Symmetry numbers and optical isomers in equilibrium constants

1. Statement

Consider a reaction in an ideal gas mixture of volume V at temperature T, and write β = 1/(k_B T). The stoichiometric coefficient νᵢ of species i is positive for a product and negative for a reactant. The equilibrium constant is K = ∏ᵢ (pᵢ/p°)^νᵢ, with partial pressures pᵢ and standard pressure p°. A molecule of species i contains aᵢₑ atoms of kind e. Different isotopes count as different kinds, and each kind is conserved: Σᵢ νᵢaᵢₑ = 0. Each molecule occupies one nondegenerate electronic state and is treated as a rigid rotor with harmonic vibrations.

The symmetry number σ is the order of the group of proper rotations that carry the equilibrium structure into itself; reflections and other improper operations are not counted. For a linear molecule σ = 2 if end-for-end reversal restores the structure, and σ = 1 otherwise. The number of optical isomers is n = 2 for a chiral structure whose two mirror images are counted together as one species, and n = 1 for an achiral structure. Isomers that are not mirror images of each other are separate species.

Result. In the classical rotational limit, βħ²/(2I) → 0 for each nonzero principal moment of inertia I,

K = K_int K_sym,  K_sym = ∏ᵢ (nᵢ/σᵢ)^νᵢ.  (1)

The intrinsic constant is built from partition functions that contain no symmetry factor:

K_int = ∏ᵢ [fᵢ/(βp°)]^νᵢ,  f = z_rot z_vib exp(−βε)/Λ³.  (2)

Here Λ = h√(β/(2πm)) for a molecule of mass m, and ε is the minimum of its potential energy, measured from a zero common to all species. The rotational and vibrational factors are

z_rot = 2I/(βħ²) (linear),  z_rot = √π [2/(βħ²)]^(3/2) √(I₁I₂I₃) (nonlinear),  (3)

z_vib = ∏ⱼ 1/[2 sinh(βħωⱼ/2)],  (4)

where the ωⱼ are the angular frequencies of the normal modes. For classical vibrations, βħωⱼ → 0, each factor of (4) becomes 1/(βħωⱼ). Nuclear spins do not appear in K. Since K_sym is independent of temperature, it adds N_A k_B ln K_sym to the standard molar reaction entropy and nothing to the reaction enthalpy.

Extension to internal rotors. Let a nonlinear rigid frame carry symmetric tops that turn classically, top t having σₜ equivalent positions. Suppose that no rotation, torsion or combination of the two exchanges atoms of the frame with atoms of a top. If each torsion angle is integrated over a full turn in f, equation (1) holds with

σ = σ_frame ∏ₜ σₜ.  (5)

Here σ_frame counts the proper rotations that restore the frame and take like tops into like tops, and n = 2 if rotation and torsion cannot produce the mirror image.

Corollary on random assembly. Let ligand atoms be exchanged among the sites of one achiral skeleton that has σ₀ proper rotations. Then K_sym equals the constant obtained by filling the sites independently at random. If K_int = 1 for every exchange reaction and xₑ is the fraction of ligands of kind e, the equilibrium mole fractions are

χᵢ = (nᵢσ₀/σᵢ) ∏ₑ xₑ^aᵢₑ,  (6)

with the product taken over the ligand kinds. For A₂ + B₂ ⇌ 2AB, such as Na₂ + K₂ ⇌ 2NaK or Cl₂ + Br₂ ⇌ 2BrCl with one isotope of each element, K_sym = 4. For tetrahedral molecules MX₄₋ₖYₖ with a fraction x of Y among the ligands, (6) is the binomial distribution

χₖ = C(4,k) xᵏ (1 − x)^(4−k),  C(4,k) = 4!/[k!(4 − k)!].  (7)

2. First derivation: counting the wells of labelled atoms

Step 1. From atoms to molecules. Treat the whole gas as a classical system of atoms, Lₑ of kind e, with thermal wavelength λₑ (defined like Λ, with the atomic mass) and nuclear spin sₑ. Give each atom a label. After integration over the momenta the partition function is

Z = ∏ₑ [(2sₑ + 1)^Lₑ / (Lₑ! λₑ^(3Lₑ))] ∫ exp(−βU) dτ,  (8)

where U is the potential energy and dτ covers the positions of all labelled atoms. In an ideal mixture U is a sum over separate molecules. Let Pᵢ = ∏ₑ aᵢₑ! be the number of permutations of like atoms within a molecule of species i. The number of ways to divide the labelled atoms into Nᵢ molecules of each species is

∏ₑ Lₑ! / ∏ᵢ (Nᵢ! Pᵢ^Nᵢ),  (9)

because neither the order of the molecules of a species nor the order of like atoms within a molecule changes the division. Every division contributes the same integral. The factors Lₑ! cancel between (8) and (9), and the term of Z that belongs to a given composition is ∏ᵢ qᵢ^Nᵢ/Nᵢ!. With the species index dropped,

q = (G/P) ∏ₑ λₑ^(−3aₑ) ∫ exp(−βU) dτ,  G = ∏ₑ (2sₑ + 1)^aₑ.  (10)

This integral covers all configurations of one labelled set of atoms that form the species.

Step 2. The number of wells. Fix one labelled equilibrium structure. The configurations reached from it by translation, proper rotation and small vibration form one well of U. The P permutations of like atoms carry this well into wells of the same shape and depth.

A permutation carries the well into itself when the relabelled structure is a rotated copy of the original, that is, when a proper rotation has the same effect as the permutation. For a nonlinear molecule different rotations give different permutations, since a rotation that fixes three non-collinear atoms is the identity. For a linear molecule the one candidate besides the identity is reversal. These permutations therefore form a group of order σ. The permutations in one coset of this group produce the same well, and different cosets produce different wells, so by Lagrange's theorem there are P/σ wells.

Reflection leaves U unchanged. The mirror image of an achiral structure is a rotated and relabelled copy, and its well has already been counted. The mirror image of a chiral structure is not such a copy, and it supplies a second set of P/σ wells. The total is

W = nP/σ.  (11)

For tetrahedral MX₄, P = 24 and σ = 12, so W = 2: the labelled molecule has two wells, although the unlabelled one is achiral.

Step 3. The integral over one well. Restore the atomic momenta, so that the contribution of a well becomes a phase-space integral divided by h for each degree of freedom. The change to centre-of-mass, orientation and normal coordinates, with their conjugate momenta, is canonical and preserves phase-space volume. Translation gives V/Λ³, each vibration gives 1/(βħω), and the depth of the well gives exp(−βε).

Because the atoms are labelled, different orientations are different configurations. The orientation integral thus covers its full range, 4π for the axis of a linear molecule and 8π² for the Euler angles of a nonlinear one. The Gaussian integral over each principal component of angular momentum gives √(2πI/β)/h. The rotational factors are

4π (2πI/β)/h²  and  8π² (2π/β)^(3/2) √(I₁I₂I₃)/h³,

which equal (3) because h = 2πħ. One well therefore contributes Vf, with classical vibrations. Multiplying by W and by the prefactor G/P of (10) cancels P:

q = G (n/σ) V f.  (12)

Step 4. The most probable composition. Advance the reaction by dNᵢ = νᵢ dξ. For large Nᵢ, Stirling's formula gives the change of ln ∏ᵢ (qᵢ^Nᵢ/Nᵢ!) as Σᵢ νᵢ ln(qᵢ/Nᵢ) dξ. At the maximum this vanishes, so

∏ᵢ Nᵢ^νᵢ = ∏ᵢ qᵢ^νᵢ.  (13)

Insert (12) and pᵢ = Nᵢ/(βV). The spin factors give ∏ᵢ Gᵢ^νᵢ = 1, since the exponent of each 2sₑ + 1 is Σᵢ νᵢaᵢₑ = 0. What remains is (1).

Step 5. Internal rotors. When the tops can turn, a well includes all values of the torsion angles, and σ in (11) becomes the number of permutations produced by rotation and torsion together. By the premise of (5), each such permutation takes frame atoms into frame atoms, so it acts on the rigid frame as one of its σ_frame rotations. Those that leave the frame fixed are the ∏ₜ σₜ combinations of turns of the tops, so each frame rotation occurs that many times. This proves (5). A tetrahedral frame with four threefold tops, a model of Si(CH₃)₄, has σ = 12 × 3⁴ = 972.

3. Second derivation: projection of the quantum states

Step 1. The allowed states. Let the nuclear wave function of one molecule be confined to the neighbourhoods of its equilibrium structures, each neighbourhood including all orientations, with no tunnelling between them. For a chiral molecule consider one mirror image first. The symmetrization postulate requires a permutation g of like nuclei to multiply the total wave function by η(g), which is −1 if g permutes the nuclei of half-integer spin oddly and +1 otherwise.

A permutation that no rotation reproduces moves the wave function to another neighbourhood. The postulate then fixes the amplitude there from the amplitude in the first, which neither adds nor removes a state. The σ permutations that rotations do reproduce act within one neighbourhood and restrict its states. If ĝ is the unitary operator of g, the allowed states are selected by

Π = (1/σ) Σ_g η(g) ĝ.  (14)

Since η(g)η(g′) = η(gg′), one has ĝΠ = η(g)Π and Π² = Π, so Π is the required projector. The partition function of the allowed states is q₁ = Tr[Π exp(−βH)].

Step 2. Factorization of the trace. Take H as a sum of independent translational, rotational and vibrational parts, with no dependence on nuclear spin. Permutations do not move the centre of mass, whose levels sum to V/Λ³ for V ≫ Λ³. On the nondegenerate electronic state ĝ acts as a phase factor, which is absorbed into η(g). Then

q₁ = (V/Λ³) exp(−βε) (1/σ) Σ_g η(g) t_spin(g) t_vib(g) t_rot(g).  (15)

Here t_spin is the trace of ĝ over the nuclear spin states, and t_vib and t_rot are the traces of ĝ exp(−βH_vib) and ĝ exp(−βH_rot).

For the identity E, t_spin(E) is the number G of spin states. Each oscillator contributes the geometric series of exp[−βħω(v + ½)] over v = 0, 1, 2, …, so t_vib(E) is z_vib of (4). The diagonal elements of a unitary operator have modulus at most 1, whence |t_spin(g)| ≤ G and |t_vib(g)| ≤ z_vib. Separating the identity term gives

q₁ = (V/Λ³) exp(−βε) G z_vib t_rot(E) (1 + δ)/σ,  |δ| ≤ Σ_(g≠E) |t_rot(g)|/t_rot(E).  (16)

It remains to show that t_rot(E) tends to z_rot and that δ tends to zero.

Step 3. Linear molecules. Put y = βħ²/(2I). The level J has 2J + 1 states, and reversal of the axis multiplies each of them by (−1)^J. With sums over J = 0, 1, 2, …,

t_rot(E) = Σ_J (2J + 1) exp[−yJ(J + 1)],
t_rot(g) = Σ_J (−1)^J (2J + 1) exp[−yJ(J + 1)].  (17)

Write J(J + 1) = (J + ½)² − ¼ and u = (J + ½)√y. Then y exp(−y/4) t_rot(E) is a Riemann sum for the integral of 2u exp(−u²) from 0 to ∞, which is 1. Hence t_rot(E) approaches 1/y = z_rot.

For the alternating sum use the integral over the whole real line

∫ u sin(φu) exp(−yu²) du = (√π/2) y^(−3/2) φ exp[−φ²/(4y)].

The integrand is even in u, so Poisson's summation formula on the half-integers gives

Σ_J (2J + 1) sin[(J + ½)φ] exp[−y(J + ½)²]
= (√π/2) y^(−3/2) Σ_l (−1)^l (φ + 2πl) exp[−(φ + 2πl)²/(4y)],  (18)

where l runs over all integers. At φ = π the sine equals (−1)^J, and as y → 0 the leading terms on the right are l = 0 and l = −1. Therefore

t_rot(g)/t_rot(E) ≈ π^(3/2) y^(−1/2) exp[−π²/(4y)] → 0.  (19)

The sums (17) give the bound on |δ| as 0.43 at y = 1, 0.0027 at y = 0.3 and 3.4 × 10⁻¹⁰ at y = 0.1.

The bound falls steeply once y drops below about 1, so the factor (1 + δ)/σ in (16) soon becomes indistinguishable from 1/σ. The plot shows the ratio t_rot(g)/t_rot(E) of a symmetric linear molecule against y, from the sums (17) and from the asymptotic form (19). The two curves merge at small y; at large y, where the level J = 0 dominates both sums, the exact ratio levels off at 1 and (19) overshoots it.

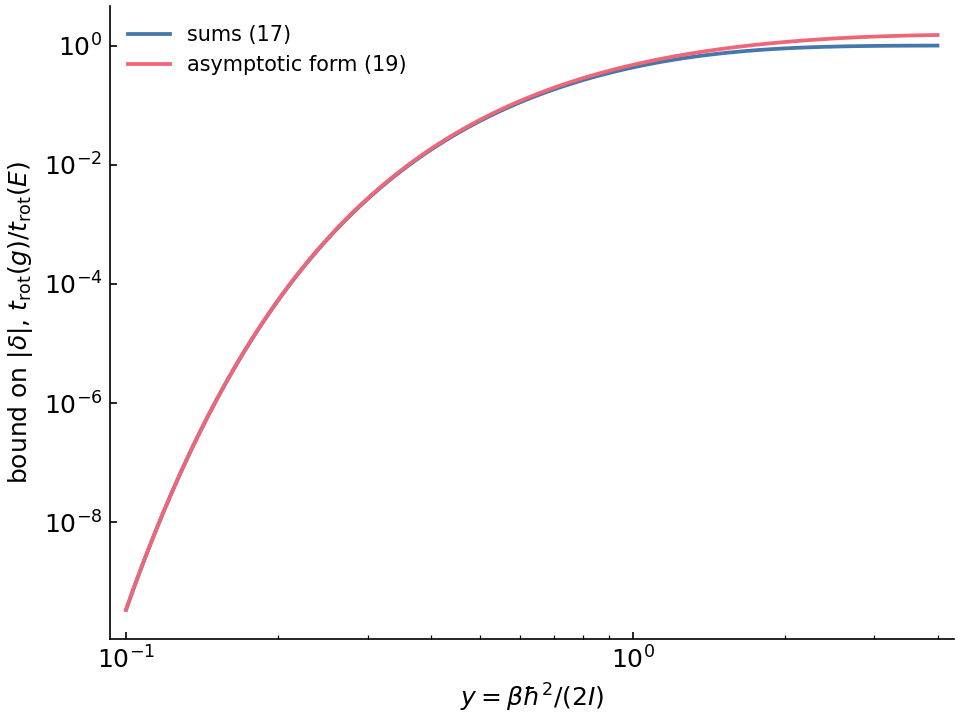

Step 4. Nonlinear molecules. The level J of a spherical top has (2J + 1)² states. A rotation of the body through φ has on them the trace (2J + 1) sin[(J + ½)φ]/sin(φ/2), so t_rot is (18) multiplied by exp(y/4)/sin(φ/2). Taking φ → 0 and then small y gives t_rot(E) ≈ √π y^(−3/2), which is (3). For 0 < φ ≤ π the trace carries the further factor exp[−φ²/(4y)], and δ → 0.

For unequal moments, H_rot is −ħ²/2 times the Laplacian on the space of orientations. The line element of this space is I₁dφ₁² + I₂dφ₂² + I₃dφ₃², where the dφ are small rotations about the principal axes, and its volume is 8π²√(I₁I₂I₃). The short-time theorem for the heat kernel on a compact manifold applies as β → 0. It states that the diagonal elements of exp(−βH_rot) approach (2πβħ²)^(−3/2), and that elements between points a distance D apart fall as exp[−D²/(2βħ²)], apart from powers of β.

The diagonal element times the volume is t_rot(E), and it reproduces (3). For g ≠ E the trace is the integral of the element that joins each orientation to its image under a rotation through φ, with 0 < φ ≤ π. Their distance is at least φ√I_min, where I_min is the smallest moment, so again δ → 0. For every type of rotor, (16) thus tends to q₁ = GVf/σ.

Step 5. Mirror images. For an achiral structure the inverted neighbourhood is one of those already reached by permutation and rotation, and its amplitude was fixed in step 1. For a chiral structure no permutation links the two mirror images, so their amplitudes are independent. Inversion commutes with H and gives both sets of states the same energies. Hence q = nq₁ = G(n/σ)Vf.

Step 6. Equilibrium. An ideal gas of these molecules, with one-molecule energies Eₐ and chemical potential μ, has the grand partition function

ln Ξ = ± Σₐ ln[1 ± exp(β(μ − Eₐ))],

with the upper signs for fermions and the lower for bosons. When all occupation numbers are small, both forms reduce to ln Ξ = q exp(βμ). The mean number of molecules is then N = q exp(βμ), and with p = N/(βV),

βμᵢ = ln(pᵢ/p°) − ln[Gᵢ (nᵢ/σᵢ) fᵢ/(βp°)].  (20)

The equilibrium condition is Σᵢ νᵢμᵢ = 0. Conservation of nuclei removes the Gᵢ, and (1) follows, now with the quantum form (4) of z_vib.

4. Proof of the corollary

Hold the skeleton fixed in space and fill each site independently, choosing kind e with probability xₑ. A particular arrangement with the composition of species i has probability ∏ₑ xₑ^aᵢₑ. The σ₀ rotations of the skeleton turn it into other arrangements of the same molecule. Suppose that the rotations of the substituted molecule are those skeleton rotations that leave its arrangement unchanged. By the orbit–stabilizer theorem one optical isomer then corresponds to σ₀/σᵢ arrangements. The skeleton is achiral, so the mirror image of an arrangement is also an arrangement, and the species has

wᵢ = nᵢσ₀/σᵢ  (21)

arrangements in all. Its probability is therefore (6).

An exchange reaction conserves the ligands and the number of skeletons, so Σᵢ νᵢ = 0. In ∏ᵢ χᵢ^νᵢ both the xₑ and σ₀ cancel, leaving K_sym. When K_int = 1, the random populations thus satisfy every mass-action condition and have the prescribed ligand fractions. The free energy of an ideal mixture at fixed T and V is strictly convex in the Nᵢ, so they are the unique equilibrium populations.

A diatomic skeleton has σ₀ = 2. The species A₂, AB and B₂ have σ = 2, 1, 2 and w = 1, 2, 1. With a fraction x of B their populations are (1 − x)², 2x(1 − x) and x², which gives K_sym = 4.

A tetrahedron has σ₀ = 12: the identity, eight threefold rotations about the bonds and three twofold rotations about the bisectors of the bond angles. MX₃Y keeps the identity and the two rotations about the M–Y bond. MX₂Y₂ keeps the identity and one twofold rotation. For k = 0 to 4 this gives σ = 12, 3, 2, 3, 12 and n = 1, so w = 1, 4, 6, 4, 1 = C(4,k), which proves (7).

The condition K_int = 1 is met when the ligands are isotopes of one element and all nuclear motion is classical. The Born–Oppenheimer potential U is then the same function for all the species, so each well in (10) has the same configuration integral. These integrals cancel because Σᵢ νᵢ = 0, and the λₑ cancel because atoms are conserved.

5. Two model process gases

Silicon hydrides and halides. Take a model chlorosilane mixture with assumed tetrahedral structures and assumed K_int = 1. At a chlorine fraction x = 0.3 among the ligands, (7) gives:

Species    σ    w    Mole fraction
SiH₄       12   1    0.240
SiH₃Cl     3    4    0.412
SiH₂Cl₂    2    6    0.265
SiHCl₃     3    4    0.0756
SiCl₄      12   1    0.00810

By (1), the reaction 2SiH₂Cl₂ ⇌ SiH₃Cl + SiHCl₃ has K_sym = 2²/(3 × 3) = 4/9, and 2SiHCl₃ ⇌ SiH₂Cl₂ + SiCl₄ has K_sym = 3²/(2 × 12) = 3/8.

With four different ligands the tetrahedron is chiral, so the model molecule SiHFClBr has σ = 1, n = 2 and w = 24 = 4!. For SiH₂F₂ + SiCl₂Br₂ ⇌ 2SiHFClBr, equation (1) gives K_sym = 2² × 2 × 2 = 16, equal to the random count 24²/(6 × 6). A factor 4 of this comes from the optical isomers and a factor 4 from the symmetry of the reactants.

A halogen mixture. For a diatomic molecule with bond length d, force constant κ and reduced mass m_r, one has I = m_r d² and ω = √(κ/m_r). Take a model of Cl₂ + Br₂ ⇌ 2BrCl at 300 K, with atomic masses 34.97 amu (A = Cl) and 78.92 amu (B = Br). For A₂, B₂ and AB in that order, assume bond lengths of 0.2, 0.23 and 0.215 nm and force constants of 320, 240 and 280 N/m. Assume also Δε = 2ε_AB − ε_AA − ε_BB = −10 meV.

The factors of K_int in (2) are 1.27 from translation, 0.859 from rotation, 0.928 from vibration and 1.47 from exp(−βΔε). The model therefore has K_int = 1.495 and K = 4K_int = 5.981. The symmetry factor contributes 11.5 J/(mol K) to its reaction entropy.

With classical vibrations the masses combine so that f = 4πd² √(2π/(βκ)) exp(−βε)/(λ_A³λ_B³) for AB, and likewise for A₂ and B₂. They then cancel from the intrinsic constant:

K_int = [d_AB⁴/(d_AA² d_BB²)] [√(κ_AA κ_BB)/κ_AB] exp(−βΔε).  (22)

This is the form delivered by the first derivation, and it equals 1.471 for the model.

Equation (15) can also be summed without taking the rotational limit. Assume a spin s = 1.5 for both nuclei and electronic states unchanged by the exchange. The exchange has t_spin = 2s + 1 = 4, the number of product states with equal spin projections, together with η = −1, and it leaves the stretching coordinate unchanged. The level J of A₂ or B₂ then has the spin weight [(2s + 1)² − (2s + 1)(−1)^J]/2, which is 6 for even J and 10 for odd J, while each level of AB has the weight (2s + 1)² = 16. Summing over levels with these weights gives K = 5.981, which differs from (1) by a relative amount of 3.3 × 10⁻⁵.

6. What each route assumes

Both routes assume an ideal mixture in full equilibrium, conservation of each kind of atom, and one nondegenerate electronic state per species. Both take the energy to be independent of nuclear spin and unchanged by reflection. Both need equilibrium structures distinct enough for σ and n to be assigned.

The first route assumes classical mechanics for all nuclear motion, so it yields z_vib in its classical form. Indistinguishability enters through the factors 1/Lₑ! postulated in (8), and spin enters as a constant multiplicity. The wells must not overlap, and the numbers of molecules must be large enough for Stirling's formula. The count (11) uses the equivalence of the wells and not their shape. The rigid-rotor and harmonic premises serve to evaluate f, and the factor n/σ survives when they are replaced by another classical well integral, as for the internal rotors of (5).

The second route assumes the symmetrization postulate, no tunnelling between neighbourhoods, a separable Hamiltonian, continuous translational levels and small occupation numbers. Its trace runs over all nuclear spin states, so the spin modifications of a molecule are taken to be in equilibrium with one another. Vibrations may have any value of βħω. Classical rotation enters as the last approximation to the trace: 1/σ is the weight of the identity in the projector (14), and (16) bounds the remaining terms at any temperature.

The identification of K_sym with the random count further assumes a common achiral skeleton, with each molecule keeping the rotations that preserve its arrangement of ligands. The populations (6) and (7) require in addition that K_int = 1 for every exchange reaction.